## Appendix A. Local-density-of-states preconditioner for a δ-doped phosphorus layer in silicon

### Problem

A plane of fully ionised P donors at $z=0$ supplies $n_s$ = 10¹³ electrons per cm² to a silicon host that is unbounded along $z$. In the plane the cell is a periodic square of side $L$ = 100 nm, and Brillouin-zone sums are taken as integrals. The host enters through its permittivity $\epsilon=\epsilon_r\epsilon_0$, with $\epsilon_r$ = 11.7 (compiled static value at 300 K, Ioffe Institute).

The donor electrons follow an effective-mass model with these assumed parameters:

- spin and valley degeneracy $g$ = 4;
- masses $m_\parallel$ = 0.2 $m_e$ in the plane and $m_z$ = 0.9 $m_e$ along $z$;
- a self-consistent potential that is a harmonic well in $z$, with level spacing $\Delta$ = 0.25 eV.

Occupations are taken in the limit $T\to0$, spins and valleys are not mixed, and exchange and correlation are omitted. All numerical results belong to this model.

(a) Derive the local-density-of-states (LDOS) preconditioner and its limits for a uniform metal, an insulator and vacuum.

(b) Evaluate the LDOS of the layer.

(c) Bound the condition number of the linearised self-consistent-field (SCF) iteration for plain, Kerker and LDOS mixing. Bound the number of steps that reduce the worst-case error to a fraction $\eta$ = 10⁻⁶ of its initial value.

### Solution

**(a) The preconditioner.** Let $\rho$ be the electron number density and $V$ the potential energy of an electron. The orthonormal states $\psi_i$ have energies $E_i$ and Fermi occupations $f_i=f(E_i-\mu)$; the index includes spin and valley. With $f'=df/dE$, define

$$
D_{\rm loc}(\mathbf r)=\sum_i(-f'_i)\,|\psi_i(\mathbf r)|^2,\qquad D=\int D_{\rm loc}\,d\mathbf r .
$$

First-order perturbation theory gives

$$
\delta\rho(\mathbf r)=\sum_{i,j}\frac{f_i-f_j}{E_i-E_j}\,\psi_i^*(\mathbf r)\psi_j(\mathbf r)\,\langle j|\delta V|i\rangle+D_{\rm loc}(\mathbf r)\,\delta\mu , \tag{A1}
$$

where the quotient means $f'_i$ for equal energies. On integration over $\mathbf r$, orthonormality removes the terms $i\ne j$. A fixed electron number therefore requires $\delta\mu=D^{-1}\int D_{\rm loc}\,\delta V\,d\mathbf r$. With this shift, (A1) defines the response $\delta\rho=\chi_0\,\delta V$.

Write the double sum as $\int\tilde\chi(\mathbf r,\mathbf r')\,\delta V(\mathbf r')\,d\mathbf r'$, the response at fixed $\mu$. A constant $\delta V$ has no off-diagonal matrix elements, so

$$
\int\tilde\chi(\mathbf r,\mathbf r')\,d\mathbf r'=-D_{\rm loc}(\mathbf r).
$$

If $\delta V$ varies slowly over the distance on which $\tilde\chi$ decays, $\delta V(\mathbf r')$ can be replaced by $\delta V(\mathbf r)$ in the integral. Then $\chi_0$ acts as

$$
\chi_{\rm L}(\mathbf r,\mathbf r')=-D_{\rm loc}(\mathbf r)\,\delta(\mathbf r-\mathbf r')+\frac{D_{\rm loc}(\mathbf r)D_{\rm loc}(\mathbf r')}{D}. \tag{A2}
$$

An SCF step with damping $\alpha$ and preconditioner $P$ is $V\to V+\alpha PR$, where $R=V_{\rm out}-V$ is the residual. Near the solution it multiplies the error by $1-\alpha P(1-v\chi_0)$, with $v=e^2/(4\pi\epsilon|\mathbf r-\mathbf r'|)$. The LDOS preconditioner is $P=(1-v\chi_{\rm L})^{-1}$. Since $-\nabla^2v=(e^2/\epsilon)\,\delta(\mathbf r-\mathbf r')$, the update $x=PR$ solves

$$
-\nabla^2x+k_{\rm loc}^2(\mathbf r)\,(x-\bar x)=-\nabla^2R,\qquad k_{\rm loc}^2=\frac{e^2D_{\rm loc}}{\epsilon}, \tag{A3}
$$

with $\bar x=D^{-1}\int D_{\rm loc}\,x\,d\mathbf r$.

For uniform $k_{\rm loc}=k_{\rm K}$, a plane wave of wave vector $\mathbf G\ne0$ has $\bar x=0$, and (A3) gives Kerker's form $P=G^2/(G^2+k_{\rm K}^2)$. In vacuum, or in an insulator with $\mu$ inside the gap at $T\to0$, $D_{\rm loc}$ vanishes, so that $\chi_{\rm L}=0$ and $P=1$.

**(b) The layer.** The states are plane waves times real oscillator functions $\phi_j(z)$. Measured from the lowest subband edge, their energies are $j\Delta+E_k$, with $E_k=\hbar^2k^2/2m_\parallel$. Filling the lowest subband gives $k_F=\sqrt{4\pi n_s/g}$ = 0.560 nm⁻¹ and $E_F$ = 0.0598 eV. As $E_F<\Delta$, the higher subbands are empty, and

$$
D_{\rm loc}(z)=N_0\,\phi_0^2(z),\qquad \phi_0^2(z)=\frac{e^{-z^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},\qquad k_{\rm loc}^2(z)=2q_s\,\phi_0^2(z).
$$

With $e^2/\epsilon$ = 1.55 eV nm, the constants are:

| Quantity | Formula | Value |
|---|---|---|
| Density of states per area | $N_0=gm_\parallel/2\pi\hbar^2$ | 1.67 eV⁻¹ nm⁻² |
| Width | $\sigma=\hbar/\sqrt{2m_z\Delta}$ | 0.412 nm |
| Peak LDOS | $N_0/\sqrt{2\pi}\,\sigma$ | 1.62 eV⁻¹ nm⁻³ |
| Sheet screening wave number | $q_s=e^2N_0/2\epsilon$ | 1.29 nm⁻¹ |
| Peak screening wave number | $k_0=k_{\rm loc}(0)$ | 1.58 nm⁻¹ |

**(c) Convergence.** Errors $u(z)\,e^{i\mathbf q\cdot\mathbf r}$ with different in-plane wave vectors $\mathbf q$ form independent blocks; at $q=0$ potentials are taken modulo a constant. The smallest nonzero wave number is $q_1=2\pi/L$ = 0.0628 nm⁻¹, which lies below $2k_F$.

Multiply the eigenvalue equation $(1-v\chi_0)u=\lambda P^{-1}u$ by $-\nabla^2$. The eigenvalues are then the stationary values of

$$
\lambda[u]=\frac{A+B}{A+C},\qquad A=\int\left(|u'|^2+q^2|u|^2\right)dz , \tag{A4}
$$

where $B$ is the quadratic form of $-(e^2/\epsilon)\chi_0$ and $C$ is that of the response used in $P$. The iteration is self-adjoint in the norm $\sqrt{A+C}$. With $\kappa=\lambda_{\max}/\lambda_{\min}$, the best damping $\alpha=2/(\lambda_{\min}+\lambda_{\max})$ contracts the worst-case error by $(\kappa-1)/(\kappa+1)$ per step. The step count is the smallest integer above

$$
\frac{\ln(1/\eta)}{\ln[(\kappa+1)/(\kappa-1)]}. \tag{A5}
$$

To find $B$, insert the subband states in (A1), without assuming slow variation. With $u_j=\int\phi_j\,u\,\phi_0\,dz$,

$$
B=2q_s\sum_{j\ge0}w_j|u_j|^2,\qquad w_j=\frac{2g}{N_0}\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\,\frac{1}{j\Delta+E_{|\mathbf k+\mathbf q|}-E_k}.
$$

The weight $w_0$, a principal value, is the two-dimensional Lindhard function: it equals 1 for $q\le2k_F$ and $1-\sqrt{1-4k_F^2/q^2}$ beyond. For $j\ge1$ the denominator is at least $\Delta-E_F$. Using $n_s=N_0E_F$, we obtain $0<w_j\le2E_F/(\Delta-E_F)$ = 0.629. Hence no weight exceeds 1, a conclusion that holds whenever $\Delta\ge3E_F$. At $q=0$ the $\delta\mu$ term cancels the term $j=0$.

*Plain mixing* has $C=0$. Potentials remote from the layer have $B\to0$, so $\lambda_{\min}=1$. For $0<q\le2k_F$, take the trial function $u=\int e^{-q|z-z'|}\phi_0^2(z')\,dz'$, which obeys $-u''+q^2u=2q\phi_0^2$. It has

$$
u_0=F(q)=e^{q^2\sigma^2}\operatorname{erfc}(q\sigma),\qquad A=2qF,\qquad B\ge2q_sF^2 .
$$

Therefore

$$
\kappa_{\rm plain}\ge1+\frac{q_sF(q_1)}{q_1}, \tag{A6}
$$

with $F(q_1)$ = 0.971.

*Kerker mixing* has $C=k_{\rm K}^2\int|u|^2dz$. A broad packet remote from the layer gives $\lambda\to q^2/(q^2+k_{\rm K}^2)$, while a rapidly oscillating $u$ gives $\lambda\to1$. The block $q_1$ thus imposes

$$
\kappa_{\rm K}\ge1+\frac{k_{\rm K}^2}{q_1^2}. \tag{A7}
$$

Moreover, $C\le(k_{\rm K}^2/q^2)A$, so the trial function above retains at least the fraction $q^2/(q^2+k_{\rm K}^2)$ of its plain quotient. The broad packet is reduced by this same fraction. No choice of $k_{\rm K}$ therefore brings $\kappa_{\rm K}$ below the bound (A6). In the block $q=0$ of the unbounded host, the packets drive $\lambda_{\min}$ to zero.

*LDOS mixing* has, by (A2) and the completeness of the $\phi_j$,

$$
C=2q_s\int\phi_0^2\,|u|^2dz=2q_s\sum_{j\ge0}|u_j|^2
$$

for $q\ne0$. At $q=0$ the second term of (A2) removes $j=0$, as in $B$. Since $w_j\le1$, we have $B\le C$, and (A4) gives

$$
1\le\frac1\lambda\le1+\frac{C-B}{A}.
$$

For $q\le2k_F$ the terms $j=0$ cancel in $C-B$. The sum $\sum_{j\ge1}|u_j|^2$ is the variance of $u$ under the weight $\phi_0^2$, so the Gaussian Poincaré inequality yields

$$
C-B\le2q_s\sigma^2\int\phi_0^2\,|u'|^2dz\le k_0^2\sigma^2A .
$$

For $q>2k_F$, the inequality $|u(z)|^2\le\int|u||u'|\,dz\le A/2q$ yields $C-B\le C\le(q_s/q)A$. Over all blocks, then,

$$
\kappa_{\rm LDOS}\le1+\max\left(k_0^2\sigma^2,\ \frac{q_s}{2k_F}\right), \tag{A8}
$$

where $k_0^2\sigma^2$ = 0.424 and $q_s/2k_F$ = 1.15.

Inserting (A6)–(A8) in (A5) gives the result:

| Mixing | Blocks used | $\kappa$ | Steps |
|---|---|---|---|
| Plain | $q_1$ | ≥ 21.0 | ≥ 145 |
| Kerker, $k_{\rm K}=k_0$ | $q_1$ | ≥ 636 | ≥ 4391 |
| LDOS | all | ≤ 2.15 | ≤ 14 |

For large $L$, $F(q_1)\to1$, so the plain bound grows as $L$, while the Kerker bound grows as $L^2$. The LDOS bound does not contain $L$. For the harmonic layer with Hartree interaction, $T\to0$ and $\Delta\ge3E_F$, the number of LDOS-preconditioned steps is therefore bounded independently of the cell size.

The plot below shows the three bounds on the step count against the cell side $L$, at fixed $n_s$ = 10¹³ cm⁻², $\Delta$ = 0.25 eV and $\eta$ = 10⁻⁶. On the logarithmic axes the lower bounds for plain and Kerker mixing approach slopes 1 and 2, while the upper bound for LDOS mixing stays at 14 steps and lies below both over the whole range. The vertical line marks the cell used in the table.

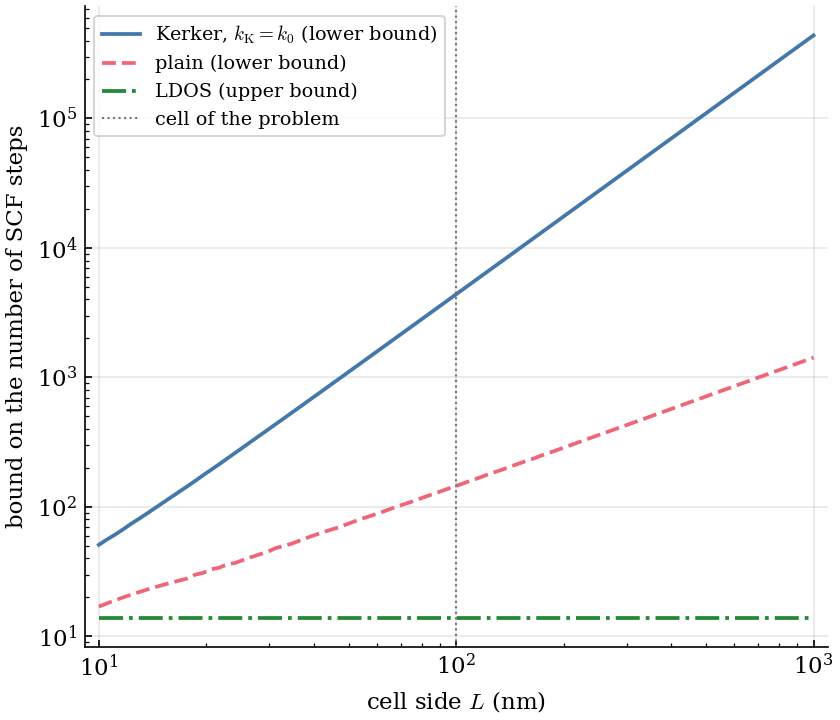

